Appendix. The metric tensor and the self-conjugacy of Dʲ

1. Conventions and statement

Angular momenta are in units of ħ. For fixed j = 0, 1/2, 1, … the states |j m⟩, m = j, j−1, …, −j, are orthonormal, and the rows and columns of matrices run in this order. The element of a matrix A in row m′ and column m is A[m′,m]. A star denotes complex conjugation element by element, ᵀ transposition, and † both together. The phases are those of Condon and Shortley: with J± = J_x ± iJ_y,

J_z|j m⟩ = m|j m⟩,  J±|j m⟩ = c±(m)|j, m±1⟩,  c±(m) = √[(j∓m)(j±m+1)].  (1)

Clebsch–Gordan coefficients are real, with ⟨j j j −j|0 0⟩ > 0.

Rotations are active. The rotation through a real angle θ about the unit vector n is U = exp(−iθ n·J), and its matrix Dʲ, written D when j is fixed, is defined by

U|j m⟩ = Σₖ |j k⟩ D[k,m],  ⟨j m|U† = Σₖ ⟨j k| D*[k,m].  (2)

The second equation is the adjoint of the first. A rotation is labelled by the element u = exp(−iθ n·σ/2) of SU(2), where σ stands for the Pauli matrices, so that D is single-valued for half-integer j too.

The metric tensor, or 1jm symbol, is the matrix

g[m,m′] = (−1)^(j−m) δ(m,−m′).  (3)

Each row and each column has one nonzero entry, equal to ±1. Hence g is real and orthogonal, g⁻¹ = gᵀ. Four statements are to be proved. First, D is equivalent to its complex conjugate:

D* = g D g⁻¹,  that is,  D*[m′,m] = (−1)^(m′−m) D[−m′,−m].  (4)

Second, g couples two equal angular momenta to zero:

g[m,m′] = √(2j+1) ⟨j m j m′|0 0⟩.  (5)

Third, g is symmetric for integer j and antisymmetric for half-integer j:

gᵀ = (−1)^(2j) g,  and therefore  g² = (−1)^(2j) 1.  (6)

Fourth, the bras B(m) = (−1)^(j−m)⟨j, −m| transform like the kets |j m⟩:

B(m)U† = Σₖ B(k) D[k,m].  (7)

The two forms of (4) say the same thing. By (3), the element (m′,m) of g D gᵀ is (−1)^(j−m′)(−1)^(j−m) D[−m′,−m]. Since j−m′ is an integer, the sign of the first exponent may be reversed, and the product of the two phases is (−1)^(m′−m).

2. First derivation: the ladder operators

The method is to find every matrix that carries the generators of D into those of D*, and then to exponentiate.

Step 1. The generators of D*. Since θ and n are real, conjugating the exponential series gives

D* = exp(−iθ n·K),  K = −J*.  (8)

By (1) the matrices J_x and J_z are real and J_y is imaginary. Thus K_x = −J_x, K_y = J_y and K_z = −J_z. We seek a matrix G such that

G (n·J) = (n·K) G  for every n.  (9)

Taking the z component and the combinations x ± iy turns this into

G J_z = −J_z G,  G J₊ = −J₋ G,  G J₋ = −J₊ G.  (10)

Step 2. Solution of the linear equations. The element (m,m′) of the first equation is (m+m′) G[m,m′] = 0. Therefore G is antidiagonal, G[m,m′] = γ(m) δ(m,−m′), with 2j+1 numbers γ(m) still to be found.

For such a G, both sides of the second equation vanish outside the elements (m, −m−1), m = −j, …, j−1. These elements give

γ(m) c₊(−m−1) = −c₋(m+1) γ(m+1).

By (1), both c₊(−m−1) and c₋(m+1) equal √[(j−m)(j+m+1)], which is nonzero in this range of m. It cancels and leaves

γ(m+1) = −γ(m).  (11)

Both sides of the third equation vanish outside the elements (m+1, −m), which give γ(m+1) c₋(−m) = −c₊(m) γ(m). Because c₋(−m) = c₊(m), this is (11) again. Descending from m = j in j−m steps, we find γ(m) = (−1)^(j−m) γ(j). The solutions of (9) are therefore the multiples of g, and the choice γ(j) = 1 gives (3).

Step 3. Finite rotations. Equation (9) now reads g (n·J) g⁻¹ = n·K. Similarity transformations preserve products, so the relation holds for every power of n·J and hence for the exponential series:

g D g⁻¹ = exp(−iθ n·K) = D*.

This is (4). Conversely, if G D = D* G for all rotations, differentiation at θ = 0 returns (9). The matrix that relates D to D* is thus unique up to a constant factor.

Step 4. Symmetry. Transposing an antidiagonal matrix exchanges γ(m) with γ(−m). These are 2|m| steps apart in the recursion (11), so γ(−m) = (−1)^(2m) γ(m). The integers 2m and 2j differ by the even number 2(j−m), so the factor is (−1)^(2j) for every m. This gives gᵀ = (−1)^(2j) g, and with g gᵀ = 1 it proves (6).

Step 5. The state of zero angular momentum. Write a state of two angular momenta j as

|Ψ⟩ = Σ C[m,m′] |j m⟩|j m′⟩,

summed over m and m′. The component along n of the total angular momentum replaces the coefficient matrix C by (n·J) C + C (n·J)ᵀ. The generators are Hermitian, so (n·J)ᵀ = (n·J)* = −n·K. The state therefore has zero total angular momentum if and only if

(n·J) C = C (n·K)  for every n.

Complex conjugation turns J into −K and K into −J, and so turns this condition into C* (n·J) = (n·K) C*. This is (9) for C*. By Step 2, and because g is real, C is a multiple of g. The squares of the elements of g add up to 2j+1, and g[j,−j] = 1. Normalisation and the convention ⟨j j j −j|0 0⟩ > 0 then fix C = g/√(2j+1), which is (5).

Step 6. The bras. A rotation sends a bra ⟨φ| to ⟨φ|U† = ⟨φ| exp(+iθ n·J). This is the action of exp(−iθΛ), where Λ is the linear map ⟨φ| → −⟨φ|(n·J). The adjoint of (1) gives

⟨j, −m|J_z = −m⟨j, −m|,  ⟨j, −m|J± = c∓(−m)⟨j, −(m±1)|.

Multiply by −(−1)^(j−m) and use c∓(−m) = c±(m). In the second relation the extra minus sign changes the phase of B(m) into that of B(m±1), so that

−B(m)J_z = m B(m),  −B(m)J± = c±(m) B(m±1).  (12)

Comparison with (1) shows that Λ has the same matrix in the basis B(m) as n·J has in the basis |j m⟩. Their exponentials then have the same matrix D, which proves (7).

3. Second derivation: polynomials in a spinor

The method is to construct D for a finite rotation and to read its properties from two invariants of the 2 × 2 matrix u. No result of Section 2 is used.

Step 1. The representation. An element u of SU(2) has first row (p, q) and second row (−q*, p*), with |p|² + |q|² = 1. In terms of angle and axis,

p = cos(θ/2) − i n_z sin(θ/2),  q = −(n_y + i n_x) sin(θ/2).  (13)

Let u act from the right on a row x = (x₁, x₂) of complex variables, so that xu = (p x₁ − q* x₂, q x₁ + p* x₂). The monomials

eₘ(x) = x₁^(j+m) x₂^(j−m) / √[(j+m)! (j−m)!]  (14)

form a basis of the homogeneous polynomials of degree 2j. A linear substitution preserves the degree, so a matrix D(u) is defined by

eₘ(xu) = Σₖ eₖ(x) D[k,m],  or  e(xu) = e(x) D(u),  (15)

where e(x) is the row of the 2j+1 monomials. Two successive substitutions give D(uv) = D(u)D(v). Step 7 will identify this matrix with that of (2). Expanding the two powers in eₘ(xu) by the binomial theorem and collecting x₁^(j+m′) gives

D[m′,m] = √{(j+m′)! (j−m′)! / [(j+m)! (j−m)!]} × Σₜ binom(j+m, t) binom(j−m, m′−m+t) p^(j+m−t) (−q*)^t q^(m′−m+t) (p*)^(j−m′−t).  (16)

The sum runs over the integers t for which all four exponents are non-negative.

Step 2. The Hermitian invariant. Let y be a second row of variables. The binomial theorem gives

e(x) e(y)† = Σₘ eₘ(x) eₘ(y)* = (x₁y₁* + x₂y₂*)^(2j) / (2j)!.  (17)

The bracket on the right is x y†, which is unchanged when x and y are replaced by xu and yu, because u u† = 1. Hence e(x) D D† e(y)† = e(x) e(y)† for all x and y. The products eₘ(x) eₖ(y)* are linearly independent, so D D† = 1. The matrix D is unitary, and we take the eₘ as an orthonormal basis.

Step 3. The determinant invariant. Let Δ(x,y) = x₁y₂ − x₂y₁ be the determinant of the matrix with rows x and y. The substitution multiplies that matrix by u from the right, so

Δ(xu,yu) = Δ(x,y) det u = Δ(x,y).

In the expansion of Δ^(2j), the term with j−m factors −x₂y₁ and j+m factors x₁y₂ has the coefficient (2j)!/[(j+m)! (j−m)!]. These factorials are the ones supplied by the normalisations of eₘ(x) and e₋ₘ(y). Consequently

Δ(x,y)^(2j) / (2j)! = Σₘ (−1)^(j−m) eₘ(x) e₋ₘ(y) = e(x) g e(y)ᵀ.  (18)

The metric (3) thus appears as the coefficient matrix of a power of the determinant. The left side is invariant, and comparing the coefficients of the independent products eₘ(x) eₖ(y) before and after the substitution gives

D g Dᵀ = g.  (19)

Since g is real, the complex conjugate of (19) is D* g D† = g. Multiplying from the right by D and using the unitarity found in Step 2 gives D* g = g D, which is (4).

Step 4. Symmetry. Exchanging x and y reverses the sign of Δ and multiplies the left side of (18) by (−1)^(2j). On the right it produces e(y) g e(x)ᵀ = e(x) gᵀ e(y)ᵀ. Comparison of coefficients gives gᵀ = (−1)^(2j) g, and so (6).

Step 5. The invariant state. Represent the product state |j m⟩|j k⟩ by eₘ(x) eₖ(y). A state of zero total angular momentum is a polynomial

F(x,y) = Σ C[m,k] eₘ(x) eₖ(y),

summed over m and k, with F(xu,yu) = F(x,y) for every u. By Step 3, the polynomial (18) is one. To find all of them, first take a rotation about z. It multiplies eₘ(x) eₖ(y) by exp[−i(m+k)θ], so C[m,k] vanishes unless k = −m.

Next, for any x ≠ 0, put ρ = √(|x₁|² + |x₂|²) and choose the element with p = x₁*/ρ and q = −x₂/ρ. Then xu = (ρ, 0), and the second component of yu is Δ(x,y)/ρ. At the point (ρ, 0) every monomial with m < j vanishes. The one term left is

F(x,y) = F(xu,yu) = C[j,−j] ρ^(2j) (Δ/ρ)^(2j) / (2j)! = C[j,−j] Δ^(2j) / (2j)!.

By (18), C = C[j,−j] g. There are 2j+1 coefficients of equal modulus, so the normalised state with C[j,−j] > 0 has C = g/√(2j+1). This is (5).

Step 6. The conjugate spinor. Define x̃ = (x₂*, −x₁*). Forming this conjugate from xu gives

(q* x₁* + p x₂*, −p* x₁* + q x₂*),

and multiplying x̃ by u gives the same row. Thus x̃ transforms as x does, and by (15) the monomials eₘ(x̃) transform with D. Substitution in (14) shows that

eₘ(x̃) = (−1)^(j−m) e₋ₘ(x)*.  (20)

By the complex conjugate of (15), the independent functions eₘ(x)* obey the same transformation law as the bras ⟨j m| in (2). A combination of the bras therefore transforms as the same combination of these functions. The combination in (20) corresponds to B(m), and (7) follows.

Step 7. Identification of the basis. Expand a polynomial f(xu) to first order in θ and write the result as (1 − iθ n·J) f(x). With ∂₁ = ∂/∂x₁ and ∂₂ = ∂/∂x₂, equation (13) gives

J_z = (x₁∂₁ − x₂∂₂)/2,  J₊ = x₁∂₂,  J₋ = x₂∂₁.  (21)

Applied to (14), these operators give m eₘ, c₊(m) eₘ₊₁ and c₋(m) eₘ₋₁, in agreement with (1). For a fixed axis the matrices of (15) and those of (2) are one-parameter groups with the same generator, so they are equal. Steps 3 to 6 therefore hold in the Condon–Shortley basis.

4. What each route assumes

The first route takes as given the Hermitian matrices (1) and the exponential form of a rotation. It needs no formula for the elements of D. Irreducibility enters in Step 2: each m occurs once, and nonzero ladder coefficients link all the γ(m) into a single chain. This yields the uniqueness of g and of the state of zero angular momentum together. The reality of θ and n enters in (8), where it identifies the matrix generated by K with D*.

The second route takes as given the action of SU(2) on polynomials of degree 2j and the binomial theorem. Its Steps 1 to 6 use no ladder coefficient, and (1) enters at the end to identify the basis. The two defining properties of SU(2) do separate work. For an arbitrary complex 2 × 2 matrix u, the argument of Step 3 gives

D g Dᵀ = (det u)^(2j) g.  (22)

Thus (19) holds for every u of unit determinant, unitary or not. Unitarity is used to pass from the transpose to the complex conjugate, and with it the factorials in (14) make the basis orthonormal. The uniqueness of the invariant state rests on the possibility of rotating any nonzero spinor into the form (ρ, 0).

Both routes use a convention for the overall factor of g. Equations (4) and (7) and the symmetry of g survive when g and B(m) are multiplied by a common nonzero constant, and (5) fixes that constant. In particular, the phase (−1)^(j+m) in place of (−1)^(j−m) gives gᵀ, which differs from g in sign for half-integer j.

Both routes also use a convention for the basis. If a unitary matrix W changes the basis, so that D′ = W† D W, then (4) becomes

D′* = g′ D′ g′⁻¹,  g′ = Wᵀ g W.  (23)

The entries (3) depend on the basis, but g′ᵀ = (−1)^(2j) g′ holds for every W. If D′ were real for all rotations, the unit matrix would relate D′ to D′*, and by uniqueness g′ would be a multiple of it and hence symmetric. For half-integer j, therefore, no orthonormal basis makes all the rotation matrices real.

Neither route assumes a Hamiltonian or an invariance under time reversal. An operator that reverses J can instead be built from g. The antilinear map Θ|j m⟩ = (−1)^(j−m)|j, −m⟩ sends a column of components v to gᵀv*. By (9) it anticommutes with n·J, and by (6) its square is (−1)^(2j). The bra of Θ|j m⟩ is B(m).

5. The annihilation operators of an f shell

Consider the 14 orthonormal spin-orbitals of an f shell with a common radial function, orbital projection m = 3, …, −3 and spin projection μ = ±1/2. Both factors follow the convention (1). Write α or β for a pair (m,μ). The fermion operators obey {a(α), a†(β)} = δ(α,β), while two creation operators anticommute, as do two annihilation operators. For a one-body operator Q = Σ Q[α,β] a†(α) a(β), these rules give

[Q, a†(β)] = Σ_α a†(α) Q[α,β],  [Q, a(α)] = −Σ_β Q[α,β] a(β).  (24)

The total orbital angular momentum L and the total spin S are such operators. Let U = exp(−iθ n·L), and let D be the matrix for j = 3. Summing the series of nested commutators and then taking the adjoint gives

U a†(m,μ) U† = Σₖ a†(k,μ) D[k,m],  U a(m,μ) U† = Σₖ a(k,μ) D*[k,m].  (25)

The same holds for the spin index with S and j = 1/2. A spherical tensor of rank j is a set of operators that transforms with Dʲ as the kets do in (2). The creation operators thus form a double tensor of orbital rank 3 and spin rank 1/2, whereas the annihilation operators transform like bras.

Applying (7) to each index makes a double tensor of the annihilation operators:

ã(m,μ) = (−1)^(3−m) (−1)^(1/2−μ) a(−m,−μ).  (26)

For μ = 1/2 the signs for m = 3, 2, …, −3 are +, −, +, −, +, −, +, and for μ = −1/2 they are the opposite. From (24),

[L_z, ã(m,μ)] = m ã(m,μ),  [L±, ã(m,μ)] = c±(m) ã(m±1,μ),  (27)

with c± taken at j = 3, and likewise for S and μ. Reversing m corrects the sign of the first commutator, and the alternating phase corrects that of the second.

As an example, (16) gives

D[2,1] = √10 p³ q (|p|² − 2|q|²),  D[−2,−1] = −√10 (p*)³ q* (|p|² − 2|q|²).

For θ = 1.2 rad about n = (1, 2, 2)/3, the first has real part -0.3176 and imaginary part 0.3404. The second has real part 0.3176 and imaginary part 0.3404. By (25) and (26), the coefficient of ã(2,μ) in U ã(1,μ) U† is −D*[−2,−1]. This equals D[2,1], the coefficient of a†(2,μ) in U a†(1,μ) U†.

How does the self-conjugacy (4) show in these two elements as the angle varies? The plot gives their real and imaginary parts against θ for j = 3 and the same axis n, with the example θ = 1.2 rad marked. At every angle the real parts are opposite and the imaginary parts coincide, so −D*[−2,−1] = D[2,1] throughout.

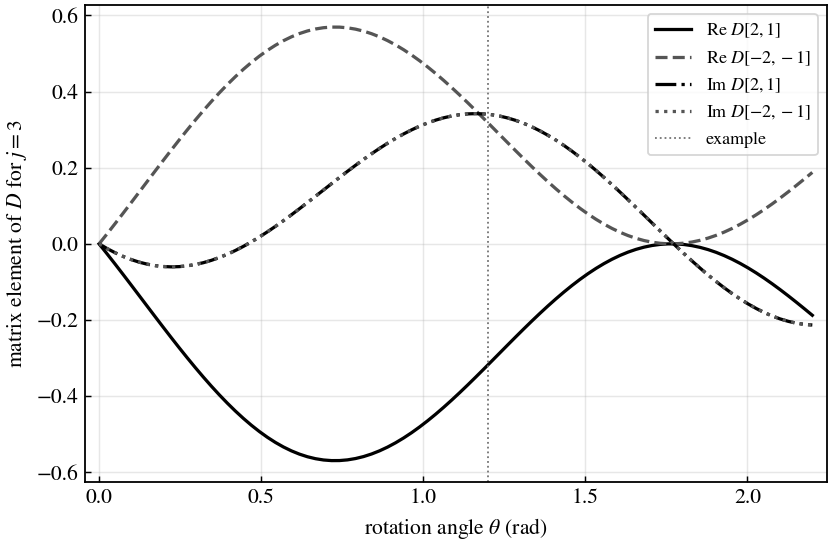

Let g_orb and g_spin be the metrics for j = 3 and j = 1/2, and let Γ = g_orb ⊗ g_spin. Then (26) reads ã(α) = Σ_β Γ[α,β] a(β), and {ã(α), a†(β)} = Γ[α,β]. By (6) the orbital factor is symmetric and the spin factor antisymmetric, so Γᵀ = −Γ and Γ² = −1. By (5), the coefficients that couple both ranks to zero are Γ[α,β]/√14. The scalar formed from the two tensors is therefore

(1/√14) Σ Γ[α,β] a†(α) ã(β) = (1/√14) Σ Γ²[α,β] a†(α) a(β) = −N/√14,  (28)

where the sums run over α and β and N is the number of electrons in the shell. The minus sign comes from the half-integer spin.

The symmetry of the metric also determines the S terms of f². By (5), every two-electron state with L = 0 is a combination of the states created from the empty shell by

P(μ,μ′) = Σₘ (−1)^(3−m) a†(m,μ) a†(−m,μ′).  (29)

Anticommuting the two factors and using the symmetry of g_orb gives P(μ,μ′) = −P(μ′,μ). The three combinations symmetric in spin vanish, so f² has no ³S term. The remaining operator P(1/2,−1/2) creates a sum of seven orthonormal determinants with coefficients ±1. The single ¹S state is therefore created by P(1/2,−1/2)/√7.

Finally, the shell splits into the subshells j = 5/2 and j = 7/2, with annihilation operators a(j; M) = Σ ⟨3 m ½ μ|j M⟩ a(m,μ), summed over m and μ. Reversing all three projections multiplies this Clebsch–Gordan coefficient by (−1)^(7/2−j). Since M = m + μ, that factor combines with (−1)^(j−M) into the phase of (26), and

(−1)^(j−M) a(j; −M) = Σ ⟨3 m ½ μ|j M⟩ ã(m,μ).  (30)

Coupling the double tensor (26) to rank j thus gives the same operators, with the same signs, as applying the metric of rank j to the annihilation operators of the subshell.